\section*{Comments on the spreading resistance below a periodic JFET opening}

\paragraph{At the result.}
In a vertical SiC MOSFET with stripe cells, the current crosses the drift layer and leaves it through openings between the body regions. Let the openings have width $a$ and period $p$, with $0<a<p$, and let the layer below them have resistivity $\rho$ and thickness $t$. The specific resistance $R$ of this layer is
\begin{equation}
R=\rho t+R_{\mathrm{s}}+\varepsilon(t),\qquad
R_{\mathrm{s}}=\frac{\rho p}{\pi}\,\ln\frac{1}{\sin(\pi a/2p)},
\label{eq:result}
\end{equation}
where $\varepsilon(t)\to0$ as $t/p\to\infty$. The comments below derive $R_{\mathrm{s}}$ and bound $\varepsilon(t)$ for every thickness.

\paragraph{At ``uniform layer'': the premises.}
The stripes are long, so the problem is two-dimensional. Let $x$ run across the stripes and $y$ downward from the plane of the openings, with $x=0$ at the centre of one opening. The premises are:
\begin{itemize}
\item The current is steady and ohmic, and $\rho$ is uniform and isotropic.
\item At $y=0$ every opening is an equipotential, taken as zero. The surface between the openings passes no current.
\item The lower face $y=t$ is an equipotential.
\item The dissipated power is finite near the edges of the openings.
\end{itemize}

\paragraph{At ``specific resistance'': the area that counts.}
Let $J>0$ be the total current divided by the whole area, openings and body regions together, with conventional current flowing upward to the openings. The specific resistance is the voltage between the lower face and the openings, divided by $J$. Half a cell carries half the current through half the area, so it has the same specific resistance as the full cell. By mirror symmetry the strip $0<x<p/2$ suffices, with no current through its sides.

\paragraph{At ``potential'': a length does the work.}
Write the potential as $\phi=\rho J\psi$, so that $\psi$ is a length. The current density is $\mathbf j=-\nabla\phi/\rho=-J\nabla\psi$, and $\nabla\cdot\mathbf j=0$ gives
\begin{equation}
\nabla^2\psi=0 .
\label{eq:laplace}
\end{equation}
First let the layer be infinitely deep. Then $\psi=0$ for $y=0$, $0<x<a/2$. The normal derivative of $\psi$ vanishes on the rest of the surface and on both sides. Far below, $\partial\psi/\partial y\to1$ and $\psi-y$ stays bounded. If
\begin{equation}
\psi=y+\delta+o(1)\qquad(y\to\infty),
\label{eq:delta}
\end{equation}
then the openings add the length $\delta$ to the one-dimensional layer, and $R_{\mathrm{s}}=\rho\delta$.

\paragraph{At ``the solution'': why there is one.}
Let $d$ be the difference of two solutions. It is bounded at depth, vanishes on the opening and has no flux through the other boundaries. Its cosine series in $x$ has a mean that is linear in $y$, hence constant because $d$ is bounded. Its other terms decay as $e^{-2\pi ny/p}$ with $n\ge1$. Green's identity down to depth $h$ gives
\begin{equation}
\int_{y<h}|\nabla d|^2\,dx\,dy=\int_0^{p/2}d\,\frac{\partial d}{\partial y}\Big|_{y=h}dx\;\longrightarrow\;0
\qquad(h\to\infty).
\end{equation}
So $d$ is constant, and it is zero because it vanishes on the opening. Any function that meets the stated conditions is therefore the solution.

\paragraph{At ``by conformal mapping'': the map itself.}
Put $z=x+iy$, $U=\pi z/p=X+iY$ and $k=\sin(\pi a/2p)$. Define $W$ and $F$ by
\begin{equation}
W=\arcsin\!\left(\frac{\sin U}{k}\right),\qquad F=\frac{p}{\pi}\,W,\qquad \psi=\operatorname{Im}F .
\label{eq:map}
\end{equation}
The branch has to be fixed. Inside the half cell, $0<X<\pi/2$ and $Y>0$, so
\begin{equation}
\sin U=\sin X\cosh Y+i\cos X\sinh Y
\end{equation}
lies in the first quadrant. Division by $k>0$ leaves it there. The principal arcsine is analytic in that quadrant, with $0<\operatorname{Re}W<\pi/2$ and $\operatorname{Im}W>0$. Hence $\psi$ is harmonic and positive inside the half cell. The four pieces of boundary follow from limits taken from inside:
\begin{itemize}
\item On $X=0$, $\sin U/k=i\sinh Y/k$, so $\operatorname{Re}W=0$.
\item On $X=\pi/2$, $\sin U/k=\cosh Y/k>1$, so $\operatorname{Re}W=\pi/2$.
\item On the opening, $0<\sin X/k<1$, so $W$ is real and $\psi=0$.
\item On the surface beside the opening, $\sin X/k>1$, so $\operatorname{Re}W=\pi/2$.
\end{itemize}
Where $\operatorname{Re}F$ is constant along a boundary, the Cauchy--Riemann equations make the normal derivative of $\operatorname{Im}F$ zero. All conditions at the surface and the sides are met.

\paragraph{At ``current crowding'': the derivative and the edges.}
Differentiating $\sin W=\sin U/k$ gives
\begin{equation}
\frac{dF}{dz}=\frac{dW}{dU}=\frac{\cos U}{\sqrt{k^2-\sin^2U}} .
\label{eq:deriv}
\end{equation}
On the opening this is the upward current density in units of $J$. At distance $r$ from an edge it grows as $r^{-1/2}$, because $k^2-\sin^2U$ has a simple zero there. The power density grows as $r^{-1}$, and its integral with area element $r\,dr\,d\theta$ is finite, as the premises require. The total current is also right. With $s=\sin X/k$,
\begin{equation}
\int_{-a/2}^{a/2}\frac{\cos(\pi x/p)}{\sqrt{k^2-\sin^2(\pi x/p)}}\,dx
=\frac{p}{\pi}\int_{-1}^{1}\frac{ds}{\sqrt{1-s^2}}=p ,
\end{equation}
so one opening collects $pJ$ per unit stripe length.

\paragraph{At ``hence'': the constant at depth.}
As $Y\to\infty$, $|\sin U|\to\infty$, and therefore $\operatorname{Im}W\to\infty$. Writing both sines in exponentials turns $\sin W=\sin U/k$ into
\begin{equation}
e^{-iW}\left(1-e^{2iW}\right)=\frac1k\,e^{-iU}\left(1-e^{2iU}\right).
\end{equation}
Both brackets tend to one. Taking the logarithm and multiplying by $i$ gives
\begin{equation}
W=U+i\ln\frac1k+o(1).
\end{equation}
A further multiple of $2\pi$ is excluded because both real parts lie between $0$ and $\pi/2$. The imaginary part, times $p/\pi$, is
\begin{equation}
\psi=y+\frac p\pi\ln\frac1k+o(1),\qquad
\delta=\frac p\pi\ln\frac{1}{\sin(\pi a/2p)} .
\label{eq:deltaresult}
\end{equation}
This also confirms the condition at depth. Multiplication by $\rho$ gives $R_{\mathrm{s}}$ in \eqref{eq:result}.

\paragraph{At the logarithm: a second reading of $\delta$.}
Average $\psi$ over the half cell, $\bar\psi(y)=(2/p)\int_0^{p/2}\psi\,dx$. By \eqref{eq:laplace},
\begin{equation}
\frac{d^2\bar\psi}{dy^2}=-\frac2p\left[\frac{\partial\psi}{\partial x}\right]_{x=0}^{x=p/2}=0 .
\end{equation}
So $\bar\psi$ is a straight line, and \eqref{eq:delta} identifies it as $\bar\psi=y+\delta$ at every depth. At $y=0$ the opening contributes nothing, which leaves
\begin{equation}
\delta=\frac2\pi\int_{a/2}^{p/2}\operatorname{arcosh}\!\left(\frac{\sin(\pi x/p)}{k}\right)dx .
\label{eq:mean}
\end{equation}
The spreading voltage $JR_{\mathrm{s}}$ is thus the mean potential of the whole surface, measured from the openings. The current-free surface below the body regions carries all of it.

\paragraph{At ``narrow'' and ``wide'' openings.}
For $a/p\to0$, $\sin(\pi a/2p)$ approaches $\pi a/2p$, and
\begin{equation}
R_{\mathrm{s}}\simeq\frac{\rho p}{\pi}\ln\frac{2p}{\pi a}.
\end{equation}
In this limit, halving the opening at fixed period adds $(\rho p/\pi)\ln2$. For wide openings let $g=p-a$ be the width of the blocked surface. Then $k=\cos(\pi g/2p)$, and expansion for small $g/p$ gives
\begin{equation}
R_{\mathrm{s}}\simeq\frac{\pi\rho g^2}{8p}.
\end{equation}
The penalty starts quadratically in the blocked width. At a fixed ratio $a/p$, \eqref{eq:result} makes $R_{\mathrm{s}}$ proportional to $p$.

Both limiting forms lie below the full result between the ends of the range $0<a/p<1$. The curves show $R_{\mathrm{s}}/(\rho p)$ for the deep layer against $a/p$, so that no other parameter has to be fixed. The limiting forms cross at $a/p=$ 0.42; the narrow form is the closer one below this ratio and the wide form above it.

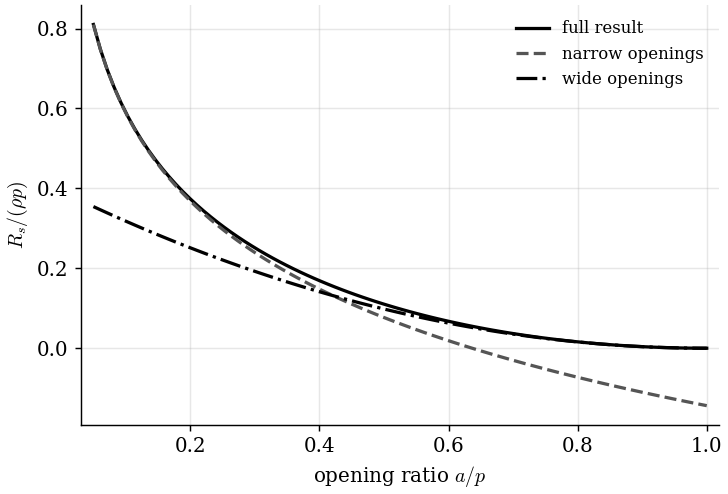

\paragraph{At ``thick'': a bound for finite thickness.}
Now restore the equipotential at $y=t$. Let $\phi=\rho Ju$, with $u=0$ on the opening and $u=u_t$ on the lower face, and with the same mean current density $J$. Then $R=\rho u_t$, and the integral of $\partial u/\partial y$ over the lower face of the half cell is $p/2$. Green's identity for $u$ with itself gives $\int|\nabla u|^2dx\,dy=u_tp/2$, so $u_t>0$.

Next, $u\le u_t$ everywhere. To see this, let $w=\max(u-u_t,0)$, which vanishes on the opening and on the lower face. Multiplying $\nabla^2u=0$ by $w$ and integrating gives $\int|\nabla w|^2dx\,dy=0$, so $w=0$. It follows that $\partial u/\partial y\ge0$ on the lower face.

Apply Green's identity to $u$ and the deep-layer solution $\psi$ in the region $0<y<t$. Both vanish on the opening, and neither has flux through the sides or the blocked surface. Only the lower face remains, where the integral of $\partial\psi/\partial y$ is also $p/2$:
\begin{equation}
u_t=\frac2p\int_0^{p/2}\psi(x,t)\,\frac{\partial u}{\partial y}\Big|_{y=t}dx .
\label{eq:weighted}
\end{equation}
This is a weighted mean of $\psi(x,t)$ with non-negative weights of total one. So $u_t$ lies between the least and the greatest value of $\psi(x,t)$.

Those values sit at the two sides of the half cell. From \eqref{eq:deriv},
\begin{equation}
\left(\frac{dF}{dz}\right)^2=\left(1-\frac{1-k^2}{\cos^2U}\right)^{-1}.
\label{eq:square}
\end{equation}
Inside the half cell $\cos U=\cos X\cosh Y-i\sin X\sinh Y$ lies in the fourth quadrant, so $\cos^2U$ lies in the lower half-plane and $1/\cos^2U$ in the upper one. The bracket in \eqref{eq:square} then lies in the lower half-plane and its inverse in the upper one. Since $dF/dz\to1$ at depth, $dF/dz$ stays in the first quadrant, and $\partial\psi/\partial x=\operatorname{Im}(dF/dz)>0$. The extremes are therefore at $x=0$ and $x=p/2$. With $T=\pi t/p$,
\begin{equation}
\ell_-=\frac p\pi\operatorname{arsinh}\frac{\sinh T}{k}\;\le\;\frac R\rho\;\le\;
\ell_+=\frac p\pi\operatorname{arcosh}\frac{\cosh T}{k}.
\label{eq:bounds}
\end{equation}
The simple sum $t+\delta$ lies in the same interval, because
\begin{equation}
\sinh\!\left(T+\ln\tfrac1k\right)-\frac{\sinh T}{k}
=\frac{\cosh T}{k}-\cosh\!\left(T+\ln\tfrac1k\right)
=\frac{e^{-T}}{2}\left(\frac1k-k\right)\ge0 .
\end{equation}
Consequently $|\varepsilon(t)|\le\rho(\ell_+-\ell_-)$. Both ends are values of $\psi$ at depth $t$, so by \eqref{eq:deltaresult} their difference tends to zero as $t/p\to\infty$. This proves \eqref{eq:result}.

\paragraph{At ``equipotential opening'': what the premise does.}
Let $\mathbf j_0$ be the current density found above for finite $t$, with potential $\phi_0$. Let $\mathbf j$ be another divergence-free current density with the same total current, the same blocked surfaces and any distribution over the opening. The cross term in the power is
\begin{equation}
\int\rho\,\mathbf j_0\cdot(\mathbf j-\mathbf j_0)\,dV
=-\oint\phi_0\,(\mathbf j-\mathbf j_0)\cdot d\mathbf S=0 .
\end{equation}
Here $\phi_0$ is zero on the opening and constant on the lower face, where the net difference current is zero. The power of $\mathbf j$ therefore exceeds that of $\mathbf j_0$ by $\int\rho|\mathbf j-\mathbf j_0|^2dV\ge0$. With resistance defined as power over current squared, the equipotential opening gives the least resistance of the layer.

This settles how a JFET neck above the opening may be added. Let the neck have width $a$, depth $b$, resistivity $\rho_{\mathrm n}$ and insulating side walls. At each depth in it the Cauchy--Schwarz inequality gives $\int j_y^2\,dx\ge(pJ)^2/a$, so its specific resistance is at least $\rho_{\mathrm n}bp/a$. Neck and layer together then obey
\begin{equation}
R_{\mathrm{total}}\ge\rho_{\mathrm n}\,\frac{bp}{a}+R .
\end{equation}
The series sum is a lower bound when the plane between neck and layer is not an equipotential.

\paragraph{At the numbers: a drift layer for 3300 V.}
Take a model drift layer for a SiC MOSFET rated at 3300 V, with thickness $t=$ 30 $\mu$m below the openings, period $p=$ 10 $\mu$m and opening width $a=$ 3 $\mu$m. The electron density is an assumed 3 × 10¹⁵ cm$^{-3}$, and the isotropic electron mobility is an assumed 900 cm$^2$/(V\,s). With elementary charge $q$, electron density $n$ and mobility $\mu$, the resistivity is
\begin{equation}
\rho=\frac{1}{qn\mu},
\end{equation}
which gives 2.31 $\Omega$\,cm. The steps are:
\begin{itemize}
\item The sine is $k=$ 0.454, and the added length is $\delta=$ 2.51 $\mu$m.
\item The one-dimensional term is $\rho t=$ 6.94 m$\Omega$\,cm$^2$.
\item The spreading term is $R_{\mathrm{s}}=$ 0.581 m$\Omega$\,cm$^2$.
\item Their sum is 7.52 m$\Omega$\,cm$^2$.
\end{itemize}
The spreading term is 8.38 percent of the one-dimensional term. This ratio equals $\delta/t$ and does not depend on the assumed density and mobility. By \eqref{eq:bounds}, the finite thickness changes the sum by a fraction of at most 1.0 × 10⁻⁹. At a mean current density of 100 A/cm$^2$ the spreading term costs 58.1 mV. These resistances are those of the model layer with its assumed density and mobility.